# Is there a factor of one half in the shape derivative of a capacitance?

**Question.** I am verifying a field solver on a tilted aluminium MEMS electrode over a vacuum gap. The electrode is at $V_0$ and everything else is grounded. My optimiser needs the change of capacitance when the electrode surface moves by a small normal distance $v_n$ into the gap. I have this formula for it:

$$dC=\frac{1}{V_0^2}\int_{\text{electrode}}\varepsilon\,|\mathbf E|^2\,v_n\,dS .$$

The field energy density is $\tfrac12\varepsilon|\mathbf E|^2$, so I expected a factor $\tfrac12$. I also expected a minus sign, because the moving metal removes a region that held field energy. Is there a small model, solvable by hand, in which both the field and $v_n$ vary along the electrode? And what does agreement with finite differences say about my mesh?

---

**Answer.** The formula is right as written: plus sign, no factor $\tfrac12$. A plate rotating about the line where its plane meets the ground plane shows it in closed form, with a single angular function as the potential. I first derive the general statement, then solve that model.

## Where the sign and the factor come from

Premises and conventions:

- The dielectric is linear and isotropic, with a permittivity $\varepsilon(\mathbf x)$ that stays fixed in space. The metal replaces the dielectric it moves into.
- There is no free charge in the dielectric region $\Omega$.
- The potential is $\phi=V_0$ on the electrode and $\phi=0$ on the grounded conductors.
- Any remaining boundary has zero normal field and does not move along its normal. The electrode's edge may slide along it.
- The unit normal $\mathbf n$ points from the electrode into the dielectric, and $v_n>0$ is motion along $\mathbf n$.
- The field is smooth up to the moving surface.

With $\mathbf E=-\nabla\phi$, the electrode charge is $Q=\int\varepsilon E_n\,dS$. Green's identity gives $V_0Q=\int_\Omega\varepsilon|\nabla\phi|^2dV$, and therefore

$$C=\frac{Q}{V_0}=\frac{1}{V_0^2}\int_\Omega\varepsilon|\nabla\phi|^2\,dV .$$

The $\tfrac12$ of the energy density is already gone, because the energy is $U=\tfrac12CV_0^2$.

Now move the electrode. Let $\phi'$ be the first-order change of potential at a fixed point. Two things change in the integral, the field and the region:

$$V_0^2\,dC=2\int_\Omega\varepsilon\,\nabla\phi\cdot\nabla\phi'\,dV-\int_{\text{electrode}}\varepsilon|\mathbf E|^2v_n\,dS .$$

The second term is the lost region, with the minus sign you expected. For the first term we need $\phi'$ on the electrode. The displaced surface must still be at $V_0$, so

$$\phi'+v_n\,\partial_n\phi=0\quad\Rightarrow\quad \phi'=v_nE_n .$$

On the grounded conductors $\phi'=0$, and on the zero-flux boundary $\partial_n\phi'=0$. The outward normal of $\Omega$ at the electrode is $-\mathbf n$. Since $\nabla\cdot(\varepsilon\nabla\phi)=0$, Green's identity gives

$$\int_\Omega\varepsilon\,\nabla\phi\cdot\nabla\phi'\,dV=-\int_{\text{electrode}}\varepsilon\,\phi'\,\partial_n\phi\,dS=\int_{\text{electrode}}\varepsilon|\mathbf E|^2v_n\,dS .$$

The last step uses $\mathbf E=E_n\mathbf n$ on a conductor. The field change contributes $+2$ units of the boundary integral and the lost region contributes $-1$. The sum is $+1$ unit, which is your formula.

## The one-function model

Use cylindrical coordinates $(r,\theta,z)$. The ground plane is at $\theta=0$. The flat electrode is at $\theta=\alpha$, extends over $a<r<b$, and has width $w$ along $z$. The arcs $r=a$ and $r=b$ and the two end faces have zero normal field. The capacitance counts the vacuum gap inside these boundaries.

Both conductors are aluminium with the same uniform work function, so the potential difference across the vacuum equals the applied voltage. The potential is

$$\phi=V_0\frac{\theta}{\alpha},\qquad |\mathbf E|=\frac{V_0}{\alpha r}.$$

It satisfies Laplace's equation and every boundary condition. Its field lines are arcs of length $\alpha r$. Integrating the surface charge density gives

$$C(\alpha)=\varepsilon_0w\int_a^b\frac{dr}{\alpha r}=\frac{\varepsilon_0w}{\alpha}\ln\frac ba .$$

Now turn the electrode towards the ground plane by a small angle $\delta$, so that $\alpha\to\alpha-\delta$. To first order its surface moves by $v_n=r\delta$. The edges slide along the fixed arcs, as the premises require.

**Direct route.** Differentiate the closed form:

$$dC=-\frac{dC}{d\alpha}\,\delta=\frac{\varepsilon_0w\,\delta}{\alpha^2}\ln\frac ba=C\,\frac{\delta}{\alpha}.$$

**Boundary formula.** Insert the field and the displacement:

$$\frac{1}{V_0^2}\int_a^b\varepsilon_0\,\frac{V_0^2}{\alpha^2r^2}\,(r\delta)\,w\,dr=\frac{\varepsilon_0w\,\delta}{\alpha^2}\ln\frac ba .$$

The two agree for every $a$, $b$ and $\alpha$ in the model.

The separate terms of the derivation can be seen here as well. At a fixed point, $\phi'=V_0\theta\delta/\alpha^2$. At the electrode this equals $V_0\delta/\alpha$, which is indeed $v_n|\mathbf E|$. The field-change term is $2C\delta/\alpha$ and the lost-region term is $-C\delta/\alpha$.

## Numbers

Take $a=$ 100 µm, $b=$ 300 µm, $w=$ 200 µm, $\alpha=$ 0.02 rad and $V_0=$ 5 V. Then $C=$ 9.73 × 10⁻¹⁴ F. For $\delta=$ 0.0001 rad the two ends of the electrode compare as follows:

| Quantity | at $r=a$ | at $r=b$ |
|---|---:|---:|
| arc length $\alpha r$ (µm) | 2 | 6 |
| field (V/m) | 2.50 × 10⁶ | 8.33 × 10⁵ |
| displacement $v_n$ (nm) | 10 | 30 |
| $\varepsilon_0\lvert\mathbf E\rvert^2v_n/V_0^2$ (F/m²) | 2.21 × 10⁻⁸ | 7.38 × 10⁻⁹ |

The outer end moves farther, yet it contributes less per area, since the integrand falls as $1/r$. Half of $dC$ comes from $r<\sqrt{ab}=$ 173 µm, which is 36.6 % of the electrode's area.

This is why the model tests more than a parallel-plate capacitor does. If you multiply the area by the mean of $|\mathbf E|^2$ and the mean of $v_n$, instead of integrating their product, you get a result too large by 21.4 %. With a uniform field or a uniform displacement that mistake would not show.

## How large may a finite-difference step be?

The model also gives the finite change exactly:

$$\Delta C=C(\alpha-\delta)-C(\alpha)=C\,\frac{\delta}{\alpha-\delta},\qquad \frac{dC}{\Delta C}=1-\frac{\delta}{\alpha}.$$

| $\delta$ (rad) | boundary formula $dC$ (F) | exact $\Delta C$ (F) | $dC/\Delta C$ |
|---:|---:|---:|---:|
| 0.0001 | 4.86 × 10⁻¹⁶ | 4.89 × 10⁻¹⁶ | 0.995 |
| 0.001 | 4.86 × 10⁻¹⁵ | 5.12 × 10⁻¹⁵ | 0.950 |
| 0.004 | 1.95 × 10⁻¹⁴ | 2.43 × 10⁻¹⁴ | 0.800 |

The ratio tends to 1 as $\delta\to0$. A missing factor of 2 would leave it at $\tfrac12$ or 2 instead. A central difference removes the first-order part of the mismatch:

$$\frac{C(\alpha-\delta)-C(\alpha+\delta)}{2\delta}=\frac{C}{\alpha}\,\frac{1}{1-\delta^2/\alpha^2}.$$

At $\delta=$ 0.001 rad the one-sided quotient exceeds $C/\alpha$ by 5.26 %, and the central quotient by 0.251 %.

Towards small steps the excess of the central quotient falls as $\delta^2$, that of the one-sided quotient only as $\delta$. The plot shows both excesses relative to $C/\alpha$ on logarithmic axes, with the starting angle held at $\alpha=$ 0.02 rad.

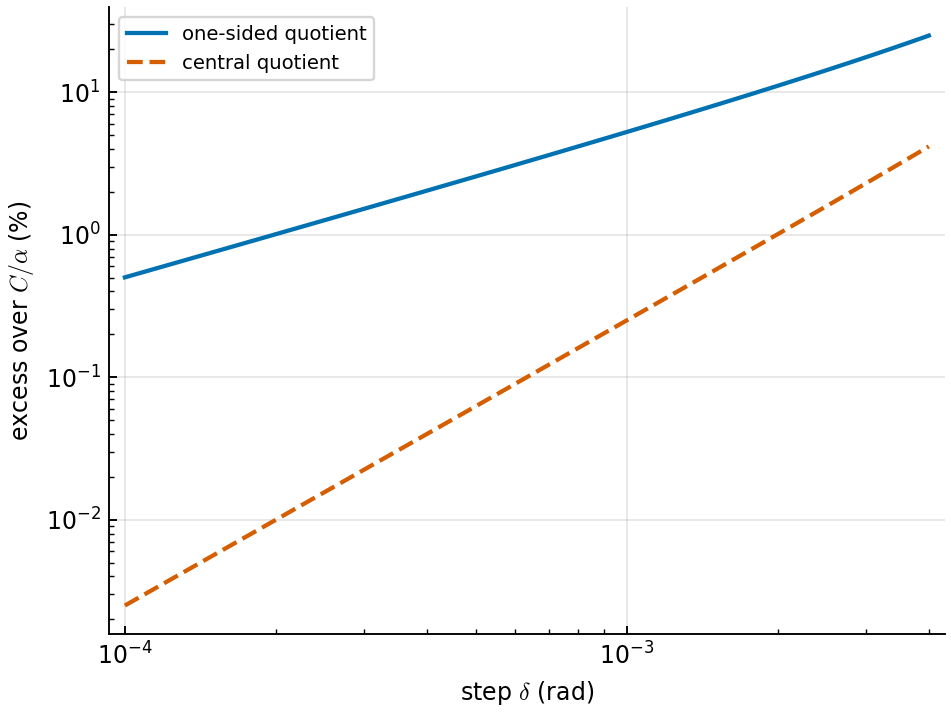

## What agreement says about the mesh

Replace the gap by two unknown potentials. Divide the electrode into two strips of radial length $s=(b-a)/2$, with centres $r_1$ and $r_2$. Put one node per strip at $\theta=\alpha/2$. In a finite-volume scheme each node is joined to the electrode and to ground by links of capacitance $2g_i$, where

$$g_i=\frac{\varepsilon_0ws}{\alpha r_i}.$$

A radial link $k>0$ joins the two nodes. Flux balance reads

$$\begin{pmatrix}4g_1+k&-k\\-k&4g_2+k\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=2V_0\begin{pmatrix}g_1\\g_2\end{pmatrix}.$$

The matrix has a positive determinant, and the unique solution is $u_1=u_2=V_0/2$. The radial link carries no flux at any $\alpha$, so its own dependence on $\alpha$ drops out. The charge on the electrode links gives

$$C_2=g_1+g_2=\frac{\varepsilon_0ws}{\alpha}\left(\frac1{r_1}+\frac1{r_2}\right).$$

The discrete field at the electrode is $E_i=(V_0-u_i)/(\alpha r_i/2)=V_0/(\alpha r_i)$, and the displacement is $r_i\delta$. The discrete boundary sum is therefore

$$\frac1{V_0^2}\sum_{i=1}^2\varepsilon_0E_i^2\,(r_i\delta)\,ws=C_2\frac{\delta}{\alpha}.$$

This is exactly the derivative of $C_2$. The gradient check passes on two nodes, although $C_2$ itself is not $C$: the sum is the midpoint rule for $\int dr/r$.

With $N$ equal strips the same solution holds, $u_i=V_0/2$, and $C_N$ contains the $N$-point midpoint rule. The function $1/r$ is convex, so $C_N<C$. The Euler–Maclaurin formula gives the leading relative deficit for large $N$:

$$1-\frac{C_N}{C}\simeq\frac{(b-a)^2}{24N^2\ln(b/a)}\left(\frac1{a^2}-\frac1{b^2}\right).$$

| $N$ | $C_N$ (F) | deficit of $C_N$ (%) | leading term (%) |
|---:|---:|---:|---:|
| 2 | 9.444 × 10⁻¹⁴ | 2.91 | 3.37 |
| 4 | 9.649 × 10⁻¹⁴ | 0.806 | 0.843 |
| 8 | 9.707 × 10⁻¹⁴ | 0.208 | 0.211 |

Since $dC_N=C_N\delta/\alpha$, the derivative has the same relative deficit as the capacitance. So you need two separate tests:

1. Compare the boundary sum with a finite difference on the same discretisation. In this model that tests the sign, the factor and the local weighting.
2. Refine the mesh and watch $C_N$ itself. The first test is blind to this error here.

## Using the derivative for calibration and optimisation

**Fitting the tilt.** Suppose the target capacitance is $C_*=$ 1.10 × 10⁻¹³ F. The shape derivative gives $dC/d\alpha=-C/\alpha$, so one Newton step is

$$\alpha_{\text{new}}=\alpha\left(2-\frac{C_*}{C(\alpha)}\right).$$

Let $\alpha_*$ be the solution and $e=1-\alpha/\alpha_*$ the relative error. Because $C_*/C(\alpha)=\alpha/\alpha_*$, the step gives $e_{\text{new}}=e^2$ exactly. The iteration converges for $0<\alpha<2\alpha_*$.

From 0.02 rad the first two steps give 0.017383 rad and 0.017681 rad. The solution is 0.017686 rad. A gradient with a spurious factor $\tfrac12$ would double the first step, and the squaring of the error would be lost.

**Choosing a displacement.** Suppose the surface may deform freely, with $\int v_n^2\,dS$ fixed. By the Cauchy–Schwarz inequality, $dC$ is largest for $v_n\propto\varepsilon|\mathbf E|^2$. On this electrode that means $v_n\propto1/r^2$. At equal $\int v_n^2\,dS$ it raises the capacitance, to first order, by 1.52 times as much as the rotation does.

## Where the one half does belong

It belongs to the mechanical work. For a slow, lossless motion at fixed $V_0$, the source delivers $V_0\,dQ=V_0^2\,dC$. The field energy rises by $\tfrac12V_0^2\,dC$. The remainder, also $\tfrac12V_0^2\,dC$, is work done on the electrode:

$$dW=\int_{\text{electrode}}\tfrac12\varepsilon|\mathbf E|^2\,v_n\,dS .$$

In the model this is a torque

$$\tau=\frac{dW}{\delta}=\frac{V_0^2C}{2\alpha},$$

which is 6.08 × 10⁻¹¹ N m towards the ground plane. So $\tfrac12\varepsilon|\mathbf E|^2$ is the weight for work, and $\varepsilon|\mathbf E|^2/V_0^2$ is the weight for capacitance.